# Finding the hopping in a two-site molecule

Two electrons share two sites. Hopping between the sites has strength $t$, and two electrons on the same site repel with energy $U$. The curves come from the exact solution of this isolated model dimer, not of a particular material. The gap $\Delta$ is the cost of moving one electron from a neutral dimer to another far away; the spin gap separates the singlet ground state, at energy $E_2$, from the triplet at zero.

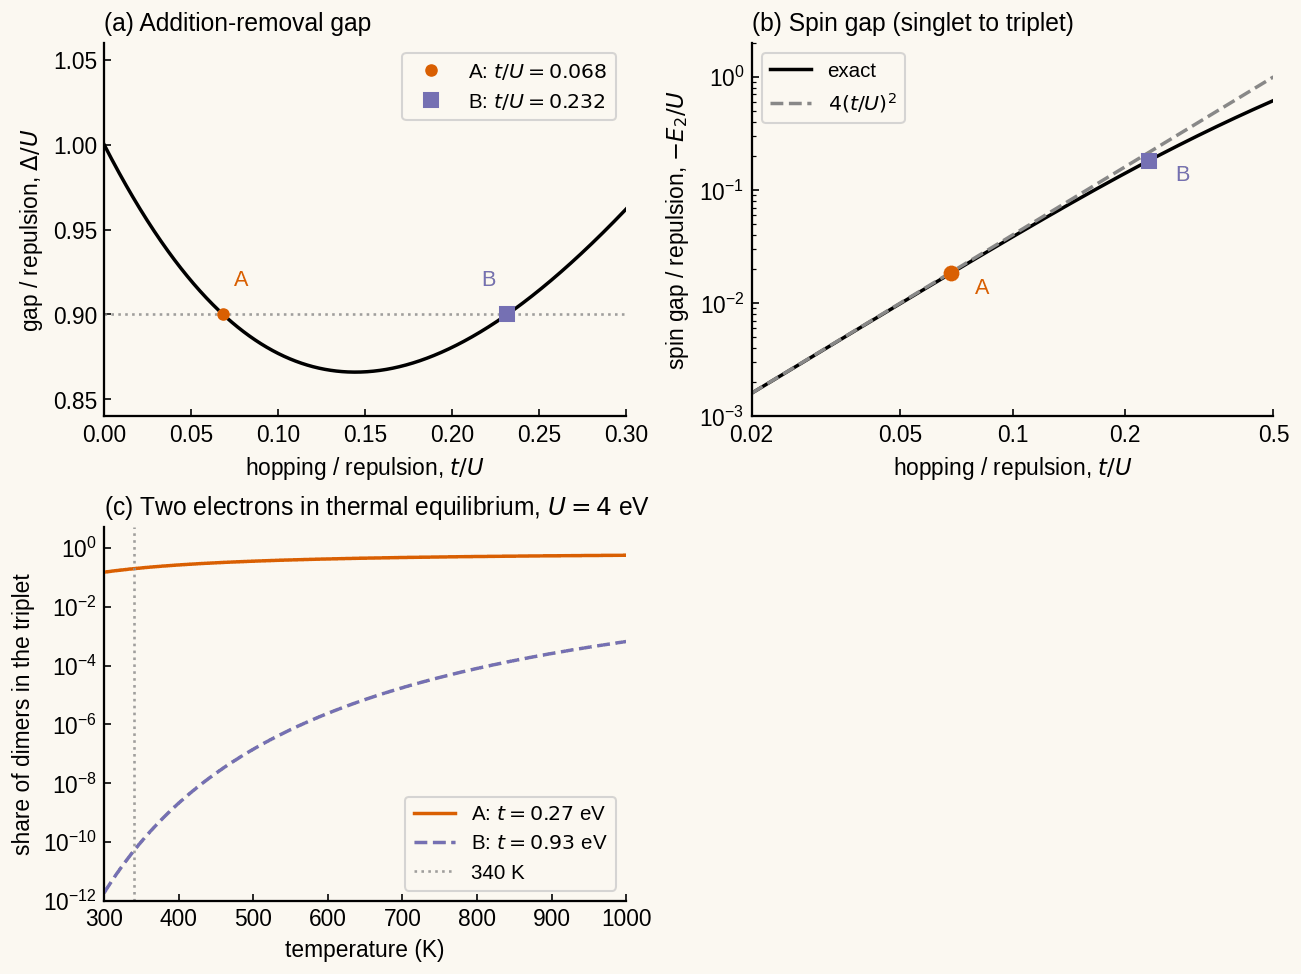

## Exercise

A new dimer, C, has $U=4$ eV and $\Delta=3.8$ eV. At 340 K, more than half of such dimers are in the triplet.

1. Find $t$ and the spin gap.
2. Pressure doubles $t$ at fixed $U$. Predict the new spin gap and the direction in which $\Delta$ moves.

## Solution

**1.** Here $\Delta/U=0.95$. A horizontal line at this height in panel (a) cuts the curve twice, near $t/U=0.028$ and $0.29$.

The second crossing lies to the right of B. Panel (b) gives it a larger spin gap than B, so its triplet share at 340 K must lie below the dashed curve in panel (c), far too low. The first crossing remains:

$$t\approx0.028\times4\ \text{eV}\approx0.11\ \text{eV}.$$

At this hopping the two lines in panel (b) coincide, so

$$\text{spin gap}\approx4(0.028)^2\times4\ \text{eV}\approx0.013\ \text{eV}.$$

This is less than half of $k_BT=0.029$ eV. With three triplet states against one singlet, the share is $3/(3+e^{0.013/0.029})\approx0.66$, as required.

**2.** The new ratio, $t/U\approx0.056$, is still where the lines coincide. The square law therefore applies: doubling $t$ quadruples the spin gap, to about 0.05 eV. The square arises because the singlet gains energy through a virtual hop out and back, with one factor of $t$ for each step.

Meanwhile, panel (a) runs downhill from 0.028 to 0.056, so $\Delta$ shrinks. The same pressure makes spins harder to excite and charges easier to separate.